\section*{The Mulliken approximation and zero differential overlap}

\paragraph{1. What the symbols stand for.}
Atomic units are used, with lengths in bohr and energies in hartree unless another unit is named. The orbitals $a,b,c,d,\dots$ are $N$ real, bounded, linearly independent functions, each normalised to one and attached to a centre. A product $ab$ means the function $a(\mathbf r)\,b(\mathbf r)$ and is called a charge distribution. Its charge, counted in electrons, is the overlap
\begin{equation}
S_{ab}=\int ab\,d^3r ,\qquad S_{aa}=1 .
\end{equation}
Linear independence makes the symmetric matrix $\mathbf S$ positive definite. Two real distributions interact through
\begin{equation}\label{eq:coulomb}
(f_1|f_2)=\iint\frac{f_1(\mathbf r)\,f_2(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'
=\frac{1}{2\pi^2}\int\frac{\tilde f_1^{*}(\mathbf k)\,\tilde f_2(\mathbf k)}{k^2}\,d^3k ,
\end{equation}
where $\tilde f(\mathbf k)=\int f\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$ and the second form follows from the transform $4\pi/k^2$ of $1/r$. The form is symmetric and bilinear, and its second version shows that $(f|f)>0$ for a nonzero $f$. The two-electron integral $(ab|cd)$ is thus in chemists' notation, with $a,b$ belonging to the first electron. The Coulomb integrals between orbital densities are written $\gamma_{ac}=(aa|cc)$.

\paragraph{2. Where the factor $S_{ab}/2$ comes from.}
The premise of the approximation is that $ab$ is replaced by a combination $w_a\,aa+w_b\,bb$ of the two orbital densities. Each density has unit charge, so conservation of the overlap charge requires
\begin{equation}\label{eq:charge}
w_a+w_b=S_{ab} .
\end{equation}
A second condition is needed to fix both weights. The Mulliken approximation takes them equal, which gives
\begin{equation}\label{eq:mulliken}
ab\;\longrightarrow\;M_{ab}=\frac{S_{ab}}{2}\,(aa+bb) .
\end{equation}
For $a=b$ the rule returns $aa$ unchanged.

\paragraph{3. When the equal weights can be derived.}
Let the centroids of $aa$ and $bb$ lie on the $z$ axis at $-R/2$ and $+R/2$, with $R>0$. Conservation of the dipole moment along this axis requires
\begin{equation}
\frac R2\,(w_b-w_a)=\int z\,ab\,d^3r .
\end{equation}
If the reflection $z\to-z$ exchanges $a$ and $b$, the product $ab$ is even in $z$ and the right side is zero. Together with \eqref{eq:charge} this forces $w_a=w_b=S_{ab}/2$. For such a mirror pair the rule conserves both the charge and the axial dipole. For a general pair the equal weights are a convention, and the axial dipole is changed by $-\int z\,ab\,d^3r$.

\paragraph{4. What has been thrown away.}
Define the residual
\begin{equation}\label{eq:residual}
D_{ab}=ab-M_{ab} .
\end{equation}
Split each orbital into its projection on the other and a remainder: $b=S_{ab}\,a+b_\perp$ and $a=S_{ab}\,b+a_\perp$, where $b_\perp$ is orthogonal to $a$ and $a_\perp$ to $b$. Multiplying the first relation by $a$ and the second by $b$ gives two expressions for $ab$, whose mean is
\begin{equation}
ab=\frac{S_{ab}}{2}\,(aa+bb)+\frac12\,(a\,b_\perp+b\,a_\perp) .
\end{equation}
The last term is $D_{ab}$. The two orthogonality relations give $\int D_{ab}\,d^3r=0$, so the discarded distribution is neutral.

\paragraph{5. From distributions to integrals.}
Apply \eqref{eq:mulliken} to the distribution of each electron, and mark the result by a subscript M. Bilinearity takes the two factors $S_{ab}/2$ and $S_{cd}/2$ outside and splits $(aa+bb|cc+dd)$ into four terms:
\begin{equation}\label{eq:four}
\begin{split}
(ab|cd)_{\mathrm M}&=(M_{ab}|M_{cd})\\
&=\frac{S_{ab}S_{cd}}{4}\,\bigl[(aa|cc)+(aa|dd)+(bb|cc)+(bb|dd)\bigr] .
\end{split}
\end{equation}
An integral over as many as four centres has become a sum of integrals over at most two. Inserting $ab=M_{ab}+D_{ab}$ and $cd=M_{cd}+D_{cd}$ into the unapproximated integral gives the error,
\begin{equation}\label{eq:error}
(ab|cd)-(ab|cd)_{\mathrm M}=(D_{ab}|M_{cd})+(M_{ab}|D_{cd})+(D_{ab}|D_{cd}) ,
\end{equation}
which has two terms linear in the residuals and one bilinear term.

\paragraph{6. Why this is a low-rank factorisation.}
Treat the pair $ab$ as a single index with $N(N+1)/2$ values. With the Kronecker symbol $\delta$, the rule reads $M_{ab}=\sum_c T_{ab,c}\,cc$, and \eqref{eq:four} becomes
\begin{equation}
(ab|cd)_{\mathrm M}=\bigl(\mathbf T\,\boldsymbol\gamma\,\mathbf T^{\mathsf T}\bigr)_{ab,cd} ,\qquad
T_{ab,c}=\frac{S_{ab}}{2}\,(\delta_{ac}+\delta_{bc}) .
\end{equation}
Since $\boldsymbol\gamma$ is an $N\times N$ matrix, the approximate integral matrix has rank at most $N$. It is positive semidefinite, because its quadratic form is the self-energy \eqref{eq:coulomb} of a linear combination of the $M_{ab}$.

\paragraph{7. The order in which the operations are done.}
The L\"owdin orbitals are
\begin{equation}
\lambda_p=\sum_a a\,X_{ap} ,\qquad \mathbf X=\mathbf S^{-1/2} ,\qquad \mathbf Y=\mathbf S\mathbf X=\mathbf S^{1/2} ,
\end{equation}
where the positive definite roots are taken and $p$ runs over the same labels as $a$. They are orthonormal because $\mathbf X\mathbf S\mathbf X=\mathbf 1$. We expand $\lambda_p\lambda_q$ in products of the original orbitals and apply \eqref{eq:mulliken} to those products:
\begin{equation}
(\lambda_p\lambda_q)_{\mathrm M}=\sum_{a,b}X_{ap}X_{bq}\,\frac{S_{ab}}{2}\,(aa+bb) .
\end{equation}
In the term containing $aa$, the sum over $b$ gives $\sum_b S_{ab}X_{bq}=Y_{aq}$. In the term containing $bb$, the sum over $a$ gives $Y_{bp}$, after which $b$ is renamed $a$. Hence
\begin{equation}\label{eq:weights}
(\lambda_p\lambda_q)_{\mathrm M}=\sum_a W^a_{pq}\,aa ,\qquad
W^a_{pq}=\frac12\,\bigl(X_{ap}Y_{aq}+X_{aq}Y_{ap}\bigr) .
\end{equation}
From $\mathbf X\mathbf Y=\mathbf 1$ follows $\sum_a W^a_{pq}=\delta_{pq}$, so the approximate products keep the charges of an orthonormal set.

\paragraph{8. How the first order cancels.}
Write $\mathbf S=\mathbf 1+\boldsymbol\Delta$, where $\boldsymbol\Delta$ has a zero diagonal, and suppose that every eigenvalue of $\boldsymbol\Delta$ has modulus below one. The binomial series then converge:
\begin{equation}
\begin{aligned}
\mathbf X&=\mathbf 1-\tfrac12\boldsymbol\Delta+\tfrac38\boldsymbol\Delta^2+O(\Delta^3) ,\\
\mathbf Y&=\mathbf 1+\tfrac12\boldsymbol\Delta-\tfrac18\boldsymbol\Delta^2+O(\Delta^3) .
\end{aligned}
\end{equation}
Orders are counted in the weights $W^a_{pq}$, with the densities $aa$ and the integrals $\gamma_{ac}$ held fixed. Multiplication gives
\begin{equation}
\begin{split}
X_{ap}Y_{aq}={}&\delta_{ap}\delta_{aq}+\tfrac12\bigl(\delta_{ap}\Delta_{aq}-\Delta_{ap}\delta_{aq}\bigr)\\
&-\tfrac18\,\delta_{ap}(\boldsymbol\Delta^2)_{aq}+\tfrac38\,(\boldsymbol\Delta^2)_{ap}\,\delta_{aq}
-\tfrac14\,\Delta_{ap}\Delta_{aq}+O(\Delta^3) .
\end{split}
\end{equation}
The first-order term changes sign when $p$ and $q$ are exchanged. The weight in \eqref{eq:weights} is the part symmetric in $p$ and $q$, so this term drops out:
\begin{equation}\label{eq:second}
\begin{split}
W^a_{pq}={}&\delta_{ap}\delta_{aq}
+\tfrac18\bigl[\delta_{ap}(\boldsymbol\Delta^2)_{aq}+\delta_{aq}(\boldsymbol\Delta^2)_{ap}\bigr]\\
&-\tfrac14\,\Delta_{ap}\Delta_{aq}+O(\Delta^3) .
\end{split}
\end{equation}
Within the Mulliken approximation, the differential overlap $\lambda_p\lambda_q$ with $p\ne q$ therefore vanishes through first order, and $\lambda_p\lambda_p$ equals $pp$ through first order. The cancellation does not extend to second order in general: a third orbital $a$ that overlaps both $p$ and $q$ enters with the leading weight $-\Delta_{ap}\Delta_{aq}/4$.

\paragraph{9. What this says about ZDO.}
The zero-differential-overlap (ZDO) approximation sets every product of two different orbitals to zero in the two-electron integrals. Equations \eqref{eq:weights} and \eqref{eq:second} give
\begin{equation}\label{eq:zdo}
(\lambda_p\lambda_q|\lambda_{p'}\lambda_{q'})_{\mathrm M}
=\sum_{a,c}W^a_{pq}\,\gamma_{ac}\,W^c_{p'q'}
=\delta_{pq}\,\delta_{p'q'}\,\gamma_{pp'}+O(\Delta^2) .
\end{equation}
The leading term is the ZDO form, with the Coulomb integrals of the original orbitals as its entries. In the original basis, setting $ab$ to zero would discard the charge $S_{ab}$ and the first-order integral $(aa|ab)_{\mathrm M}=S_{ab}(\gamma_{aa}+\gamma_{ab})/2$. In the L\"owdin basis it discards no charge, and it alters the Mulliken integrals at second order or higher. This motivates reading ZDO integrals as integrals over L\"owdin orbitals.

\paragraph{10. Two orbitals need no series.}
For $N=2$ put $S=S_{ab}$, $g=1-S^2$ and $D=D_{ab}$. The overlap matrix has the eigenvalues $1\pm S$ with eigenvectors $(1,\pm1)/\sqrt2$, so
\begin{equation}
\lambda_a=u\,a+v\,b ,\qquad \lambda_b=v\,a+u\,b ,\qquad u\pm v=(1\pm S)^{-1/2} .
\end{equation}
Adding and subtracting the squares of $u+v$ and $u-v$, and forming their product, gives
\begin{equation}
u^2+v^2=\frac1g ,\qquad 2uv=-\frac Sg ,\qquad u^2-v^2=\frac1{\sqrt g} .
\end{equation}
Introduce $m=(aa+bb)/2$ and $n=(aa-bb)/2$, so that \eqref{eq:residual} reads $ab=Sm+D$. With no approximation made,
\begin{equation}\label{eq:pair}
\begin{aligned}
\lambda_a\lambda_b&=2uv\,m+(u^2+v^2)(Sm+D)=\frac Dg ,\\
\lambda_a\lambda_a&=(u^2+v^2)\,m+(u^2-v^2)\,n+2uv\,(Sm+D)
=m+\frac{n}{\sqrt g}-\frac{S}{g}\,D ,
\end{aligned}
\end{equation}
and $\lambda_b\lambda_b$ follows by reversing the sign of $n$. The differential overlap of the L\"owdin pair is thus the Mulliken residual divided by $1-S^2$. For two orbitals the Mulliken approximation, $D\to0$, removes it to all orders in $S$.

\paragraph{11. The four integrals of a mirror pair.}
If a reflection exchanges $a$ and $b$, then $m$ and $D$ are even and $n$ is odd. The Coulomb form is unchanged by the reflection, so $(m|n)=(D|n)=0$ and $\gamma_{aa}=\gamma_{bb}$. The remaining quantities are
\begin{equation}
\begin{aligned}
\gamma_+&=(m|m)=\tfrac12(\gamma_{aa}+\gamma_{ab}) , &\qquad h&=(m|D) ,\\
\gamma_-&=(n|n)=\tfrac12(\gamma_{aa}-\gamma_{ab}) , &\qquad \kappa&=(D|D) .
\end{aligned}
\end{equation}
In the original basis, \eqref{eq:four} and \eqref{eq:error} give the hybrid and exchange integrals:
\begin{equation}\label{eq:original}
\begin{aligned}
(aa|ab)_{\mathrm M}&=S\gamma_+ , &\qquad (aa|ab)&=S\gamma_++h ,\\
(ab|ab)_{\mathrm M}&=S^2\gamma_+ , &\qquad (ab|ab)&=S^2\gamma_++2Sh+\kappa .
\end{aligned}
\end{equation}
In the L\"owdin basis, inserting \eqref{eq:pair} into \eqref{eq:coulomb} gives
\begin{equation}\label{eq:lowdin}
\begin{aligned}
(\lambda_a\lambda_a|\lambda_a\lambda_a)&=\gamma_++\frac{\gamma_-}{g}-\frac{2Sh}{g}+\frac{S^2\kappa}{g^2} ,\\
(\lambda_a\lambda_a|\lambda_b\lambda_b)&=\gamma_+-\frac{\gamma_-}{g}-\frac{2Sh}{g}+\frac{S^2\kappa}{g^2} ,\\
(\lambda_a\lambda_a|\lambda_a\lambda_b)&=\frac hg-\frac{S\kappa}{g^2} ,\\
(\lambda_a\lambda_b|\lambda_a\lambda_b)&=\frac{\kappa}{g^2} .
\end{aligned}
\end{equation}
The Mulliken values follow on setting $h=\kappa=0$. The last two integrals then vanish. Since $1/g=1+S^2/g$, the first two become $\gamma_{aa}+S^2\gamma_-/g$ and $\gamma_{ab}-S^2\gamma_-/g$, with shifts of second order as \eqref{eq:zdo} requires.

\paragraph{12. A model of the ethylene $\pi$ orbitals in which $D$ is known.}
Place the carbon centres at $z=\mp R/2$ and assume that each $\pi$ orbital is a single normalised $p_x$ Gaussian of exponent $\alpha$. For a centre at $z_0$ the orbital and its density are
\begin{equation}
\chi_{z_0}=2\sqrt\alpha\,\Bigl(\frac{2\alpha}{\pi}\Bigr)^{3/4}x\,e^{-\alpha[x^2+y^2+(z-z_0)^2]} ,\qquad
\rho_{z_0}=\chi_{z_0}^2 ,
\end{equation}
with $a=\chi_{-R/2}$ and $b=\chi_{R/2}$. The identity $(z+R/2)^2+(z-R/2)^2=2z^2+R^2/2$ gives
\begin{equation}\label{eq:product}
ab=S\rho_0 ,\qquad S=e^{-\alpha R^2/2} ,\qquad
D=S\,\bigl[\rho_0-\tfrac12(\rho_{-R/2}+\rho_{R/2})\bigr] .
\end{equation}
In this model the approximation takes the overlap charge from the bond midpoint and moves half of it to each carbon, without changing its shape.

Displacing $\rho_0$ by $\pm R/2$ raises its moment of $z^2$ by $R^2/4$. Equations \eqref{eq:pair} and \eqref{eq:product} therefore give
\begin{equation}
\int z^2\,\lambda_a\lambda_b\,d^3r=-\frac{S R^2}{4\,(1-S^2)} .
\end{equation}
At fixed $R$ this moment is of first order in $S$. Orthogonalisation by itself thus leaves a first-order differential overlap, and the Mulliken premise is needed for the cancellation in comment~8.

\paragraph{13. One function supplies all the model's integrals.}
Let $J(\ell)=(\rho_0|\rho_\ell)$. The Fourier transform of $\rho_0$ is $[1-k_x^2/(4\alpha)]\,e^{-k^2/(8\alpha)}$, so \eqref{eq:coulomb} gives
\begin{equation}
J(\ell)=\frac1{2\pi^2}\int\frac{d^3k}{k^2}\,\Bigl(1-\frac{k_x^2}{4\alpha}\Bigr)^2e^{-k^2/(4\alpha)}\,e^{-ik_z\ell} .
\end{equation}
The denominator is removed by
\begin{equation}
\frac{e^{-k^2/(4\alpha)}}{k^2}=\int_0^1\frac{dt}{2\alpha t^3}\,e^{-k^2/(4\alpha t^2)} .
\end{equation}
Without the polynomial, the integral over $\mathbf k$ is then Gaussian and equals $(4\pi\alpha t^2)^{3/2}e^{-\alpha\ell^2t^2}$. Under the same weight the averages of $k_x^2$ and $k_x^4$ are $2\alpha t^2$ and $12\alpha^2t^4$, which turn the polynomial into $1-t^2+3t^4/4$. Hence
\begin{equation}\label{eq:J}
J(\ell)=2\sqrt{\frac\alpha\pi}\int_0^1\Bigl(1-t^2+\frac34\,t^4\Bigr)e^{-\alpha\ell^2t^2}\,dt .
\end{equation}
By \eqref{eq:product}, the unapproximated integrals are
\begin{equation}
\begin{aligned}
\gamma_{aa}&=J(0) , &\qquad \gamma_{ab}&=J(R) ,\\
(aa|ab)&=S\,J(R/2) , &\qquad (ab|ab)&=S^2J(0) ,\\
h&=S\,[J(R/2)-\gamma_+] , &\qquad \kappa&=S^2[J(0)-2J(R/2)+\gamma_+] .
\end{aligned}
\end{equation}
The polynomial in \eqref{eq:J} equals $(1-t^2/2)^2+t^4/2$ and is positive, so $J$ decreases with distance. It follows that $\gamma_+<J(0)$: the Mulliken exchange integral of this model is too small at every $R>0$.

\paragraph{14. The numbers.}
Take the overlap $S=0.27$ and an assumed carbon--carbon distance of 2.5 bohr (1.32 \AA). Equation \eqref{eq:product} fixes $\alpha=-2\ln S/R^2=0.419$ bohr$^{-2}$. The results below belong to this Gaussian model.

Equation \eqref{eq:J} gives $J(0)=16.23$ eV, $J(R/2)=13.62$ eV and $J(R)=9.44$ eV. From these, $h=0.212$ eV and $\kappa=0.133$ eV. The table lists the integrals \eqref{eq:original} and \eqref{eq:lowdin} together with $\gamma_{aa}$ and $\gamma_{ab}$, in eV. The labels $1,2$ stand for $a,b$ or for $\lambda_a,\lambda_b$, and ``direct'' means that $D$ is kept.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{original basis} & \multicolumn{2}{c}{L\"owdin basis}\\
integral & direct & Mulliken & direct & Mulliken\\
\hline
$(11|11)$ & 16.23 & 16.23 & 16.39 & 16.50 \\
$(11|22)$ & 9.44 & 9.44 & 9.06 & 9.17 \\
$(11|12)$ & 3.677 & 3.465 & 0.187 & 0 \\
$(12|12)$ & 1.183 & 0.936 & 0.155 & 0 \\
\hline
\end{tabular}
\end{center}

In the original basis the Mulliken approximation underestimates the hybrid integral by 5.8\,\% and the exchange integral by 21\,\%. Orthogonalisation reduces the direct values of these two integrals to 5.1\,\% and 13\,\% of their original size, and the Mulliken approximation sets what remains to zero. Within the Mulliken approximation, orthogonalisation raises $(11|11)$ and lowers $(11|22)$ by the same amount, $S^2\gamma_-/g=0.267$ eV.

The ZDO values for the four rows, given by the leading term of \eqref{eq:zdo}, are $\gamma_{aa}$, $\gamma_{ab}$, $0$ and $0$. Read as integrals over the original orbitals, they differ from the direct values by up to 3.68 eV. Read as integrals over the L\"owdin orbitals, they differ by at most 0.379 eV.

Do the integrals that ZDO discards stay small in the L\"owdin basis when the overlap is changed? The figure shows the hybrid integral $(11|12)$ and the exchange integral $(12|12)$ against $S$, with $R$ held at 2.5 bohr and $\alpha=-2\ln S/R^2$ adjusted to each overlap. In the original basis both grow to several eV and their Mulliken values follow them from below, while the direct values in the L\"owdin basis remain a fraction of an eV over the range shown, close to the zero that the Mulliken approximation and ZDO assign to them.

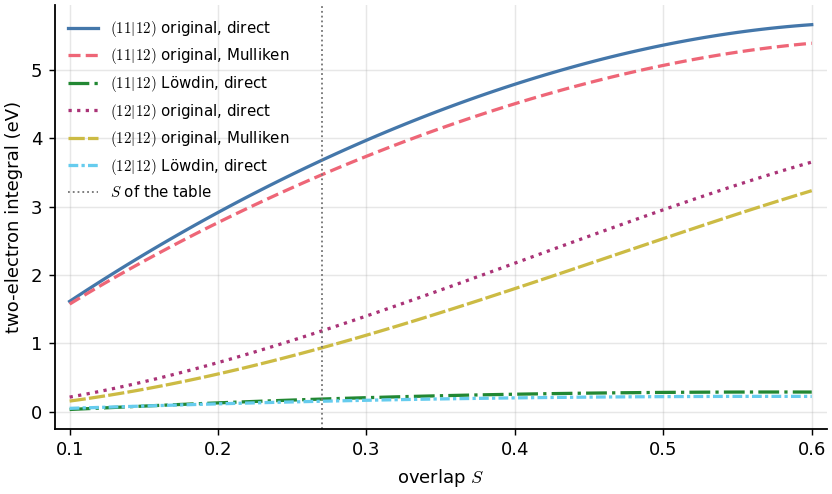

